## Question: exponential midpoint or ETRS for silicon in velocity gauge?

I propagate Bloch states of silicon under a prescribed vector potential $\mathbf a(t)$, with a frozen local crystal potential $v$. The exponential midpoint rule and enforced time-reversal symmetry (ETRS) are both second order. Which has the smaller error at equal step $h$, and how does the answer scale with photon energy, gap, field strength, cutoff and step?

## Answer

**In a two-band model the step errors cross at resonance.** At small $h$ and equal step, ETRS has the smaller cycle-averaged step error, and the smaller relative weak-field amplitude error in each drive component, for $\hbar\omega<\Delta$; midpoint has both for $\hbar\omega>\Delta$. The number of exponentials is then the same up to one if ETRS merges the equal factors of adjacent steps. If it applies them separately, a comparison at equal count changes the result, as shown below.

### The two errors

Let $\dot\psi=A\psi$ with $A=-iH/\hbar$ smooth in time. Evaluate $A,A',A''$ at the midpoint of the step. The first two Magnus terms are

$$\int A\,ds=hA+\frac{h^3}{24}A''+\dots,\qquad \frac12\iint_{s_1>s_2}(s_2-s_1)[A,A']\,ds_2ds_1=-\frac{h^3}{12}[A,A'],$$

so the exact exponent is $hA+h^3(A''/24-[A,A']/12)+O(h^5)$. Midpoint uses $e^{hA}$. ETRS uses $e^{hA(t+h)/2}e^{hA(t)/2}$, whose exponent, by Baker–Campbell–Hausdorff, is $hA+h^3(A''/8-[A,A']/8)+O(h^5)$. Numerical minus exact exponent is therefore

$$E_M=h^3\left(-\frac{A''}{24}+\frac{[A,A']}{12}\right),\qquad E_E=h^3\left(\frac{A''}{12}-\frac{[A,A']}{24}\right).$$

Reversing $h$ about a fixed midpoint inverts each step, so each exponent is odd in $h$. The local error $h^3$ gives a global error $h^2$ over a fixed time.

### Cutoff scaling

For electron charge $-e$, $H=(\mathbf p+e\mathbf a)^2/2m+v$. The $a^2$ term is a common phase and is dropped. Kinetic energy commutes with $\mathbf p$, hence

$$A''=-\frac{ie}{\hbar m}\mathbf a''\cdot\mathbf p,\qquad [A,A']=-\frac{ie}{\hbar m}\mathbf a'\cdot\nabla v .$$

With plane waves up to momentum $p_{\max}$, the first is bounded by a term linear in $p_{\max}$. The second has a bound independent of the cutoff if $\nabla v$ is bounded. For a linearly polarised drive of frequency $\omega$, the peak bounds of the two contributions cross at $p_{\max}=2\max|\nabla v|/\omega$ for midpoint and at a quarter of that for ETRS.

### Two bands: the dimensionless groups

Keep one valence and one conduction state, without diagonal momentum elements:

$$H=\frac{\Delta}{2}\sigma_z+V\cos(\omega t)\,\sigma_x,\qquad V=\frac{e a_0|p_{cv}|}{m},\quad \Omega=\frac{\Delta}{\hbar}.$$

Four quantities $h,\omega,\Omega,V/\hbar$ share one dimension, leaving three groups: $\omega/\Omega$, $\Omega h$ and $Vh/\hbar$. Inserting $H$ in $E_M$ and $E_E$ and taking the root mean square of the operator norm over a cycle gives, with $x=\omega/\Omega$,

$$r=\frac{\|E_M\|}{\|E_E\|}=\sqrt{\frac{x^2+4}{4x^2+1}}\;\to\;\begin{cases}2\left(1-\tfrac{15}{8}x^2\right)&x\to0\\[2pt]\tfrac12\left(1+\tfrac{15}{8}x^{-2}\right)&x\to\infty.\end{cases}$$

The crossover $r=1$ is at $\omega=\Omega$.

### Weak field, any step

Both schemes solve a piecewise constant Hamiltonian exactly. To first order in $V$, each step therefore multiplies the drive component $e^{-i\omega t}$ by a fixed interband factor:

$$K_X=\frac{2\sin\frac{(\Omega-\omega)h}{2}}{\Omega-\omega},\quad K_M=\frac{2}{\Omega}\sin\frac{\Omega h}{2},\quad K_E=\frac{2}{\Omega}\left[\sin\frac{\omega h}{2}+\sin\frac{(\Omega-\omega)h}{2}\right]$$

for exact, midpoint and ETRS propagation; at resonance $K_X=h$. The component $e^{+i\omega t}$ follows from $\omega\to-\omega$. The factors are the same in every step, so where $K_X\ne0$ the relative error $\delta=K/K_X-1$ of each component's accumulated amplitude does not grow with time:

$$\delta_M\simeq-\frac{\omega(2\Omega-\omega)h^2}{24},\qquad \delta_E\simeq\frac{\omega(\Omega-2\omega)h^2}{24}.$$

Three consequences hold beyond small $h$:

- At $\omega=\Omega$, $K_M=K_E$: both schemes make the same resonant error.
- At $\omega=\Omega/2$, $K_E=K_X$; at $\omega=2\Omega$, $K_M=K_X$. The error of the $e^{-i\omega t}$ component vanishes there.
- If $\Omega=\omega+2\pi n/h$ with nonzero integer $n$, $K_X=0$ but $|K_M|=|K_E|=(2/\Omega)|\sin(\omega h/2)|$. Both schemes then drive the same spurious resonance.

**Slow drive, $\omega h\to0$.** With $y=\Omega h/2$ held fixed,

$$\delta_M\simeq\frac{\omega h}{2}\left(\cot y-\frac1y\right),\qquad \delta_E\simeq\frac{\omega h}{2}\left(\frac1{\sin y}-\frac1y\right),$$

$$\left|\frac{\delta_M}{\delta_E}\right|=R(y)=\frac{\sin y-y\cos y}{y-\sin y}=2\left(1-\frac{y^2}{20}+\dots\right).$$

The advantage of ETRS tends to $R=1$ as $y\to\pi$. This sets the crossover step $h=2\pi\hbar/\Delta$, where both linear coefficients diverge.

**Small gap, $\Omega h\to0$.** With $z=\omega h/2$ held fixed, $K_M\to h$, $K_E\to h\cos z$ and $K_X\to h\sin z/z$. The ratio $|\delta_M/\delta_E|$ becomes $1/R(z)=\frac12(1+z^2/20+\dots)$, and ETRS loses the coupling altogether at $\omega h=\pi$.

### Field strength

Since $\sigma_zH(V)\sigma_z=H(-V)$, interband amplitudes are odd in $V$: the first correction to the weak-field result is cubic. At resonance the first-order amplitude of the $e^{-i\omega t}$ component is $VT/2\hbar$ after time $T$, which reaches one at $T=2\hbar/V$.

In the opposite limit $\Delta=0$, all $H(t)$ commute and any $V$ can be treated. The propagators differ from the exact one by a norm $2|\sin(\varphi/2)|=|\varphi|(1-\varphi^2/24+\dots)$, where at small $\omega h$ the largest phase errors per step are

$$|\varphi_M|=\frac{Vh}{\hbar}\frac{\omega^2h^2}{24},\qquad|\varphi_E|=\frac{Vh}{\hbar}\frac{\omega^2h^2}{12}.$$

Linear growth with $V$ ends when $|\varphi|$ is no longer small; the norm first reaches its maximum at $|\varphi|=\pi$.

### Numbers for silicon

Set $\Delta$ to the direct gap of Si, 3.35 eV (compiled value, Tiago 2004), and take $h=$ 0.1 fs. The rest is the two-band model's result. Relative amplitude errors, from the full $K$ factors, in percent:

| $\hbar\omega$ (eV) | midpoint, $e^{-i\omega t}$ | ETRS, $e^{-i\omega t}$ | midpoint, $e^{+i\omega t}$ | ETRS, $e^{+i\omega t}$ |
|---|---|---|---|---|
| 1.55 | −0.767 | 0.0373 | 1.25 | −0.977 |
| 3.35 | −1.08 | −1.08 | 3.33 | −3.33 |
| 5 | −0.816 | −3.18 | 5.88 | −6.69 |

At 1.55 eV the drive lies close to $\Omega/2$, which explains the small ETRS entry. The cycle-averaged ratio there is $r=$ 1.51. The crossover step $2\pi\hbar/\Delta$ is 1.23 fs, and the first spurious resonance for this drive, that of the $e^{+i\omega t}$ component, is at a transition energy $2\pi\hbar/h-\hbar\omega=$ 39.8 eV.

The crossover at resonance in the weak-field amplitude errors is shown by plotting $|\delta|$ from the full $K$ factors against photon energy, with $\Delta=$ 3.35 eV and $h=$ 0.1 fs held fixed. In each drive component the midpoint and ETRS curves meet at $\hbar\omega=\Delta$, with ETRS lower below it and midpoint lower above it. The ETRS error of the $e^{-i\omega t}$ component also drops to zero at $\hbar\omega=\Delta/2=$ 1.68 eV.

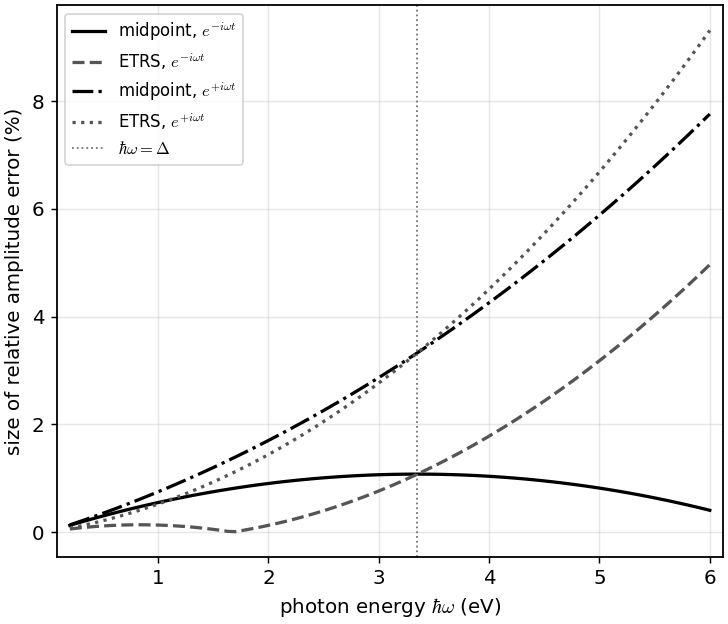

For the field, take a peak of 0.02 V/Å at 1.55 eV and an assumed $|p_{cv}|/\hbar$ of 1 Å⁻¹. Then $V=$ 0.0983 eV and $Vh/\hbar=$ 0.0149. The first-order amplitude is bounded by $V/(\Delta-\hbar\omega)+V/(\Delta+\hbar\omega)=$ 0.0747.

### Equal number of exponentials

The last factor $e^{hA(t+h)/2}$ of an ETRS step and the first factor of the next contain the same Hamiltonian and merge into $e^{hA(t+h)}$. So $N$ steps take $N+1$ exponentials, against $N$ for midpoint with the same $h$, and the equal-step comparison is also one at equal count, up to a single exponential.

If the factors are applied separately, for instance to have the state after every step, ETRS takes two exponentials per step. Midpoint with step $h/2$ takes as many, each again over $h/2$, and its error falls by four at leading order. For the $e^{-i\omega t}$ component, ETRS then wins where $4|\Omega-2\omega|<|2\Omega-\omega|$, that is

$$\frac27<\frac{\omega}{\Omega}<\frac23 ,$$

or from 0.957 to 2.23 eV here. For the $e^{+i\omega t}$ component midpoint wins at every $\omega>0$, since $2\Omega+\omega<4(\Omega+2\omega)$. It also wins in the cycle-averaged norm, since $r/4<1$.

At 1.55 eV, midpoint with $h/2$ has errors of −0.192 % and 0.308 % in the two components, against 0.0373 % and −0.977 % for ETRS with $h$. So in the two-band model, with merged factors and small $h$, ETRS has the smaller cycle-averaged step error and the smaller relative weak-field amplitude error in each drive component for $\hbar\omega<\Delta$, and midpoint has both for $\hbar\omega>\Delta$. With separate factors and small $h$, ETRS has the smaller relative weak-field amplitude error in the $e^{-i\omega t}$ component inside that window, and midpoint has the smaller cycle-averaged step error. The many-band case is not settled here.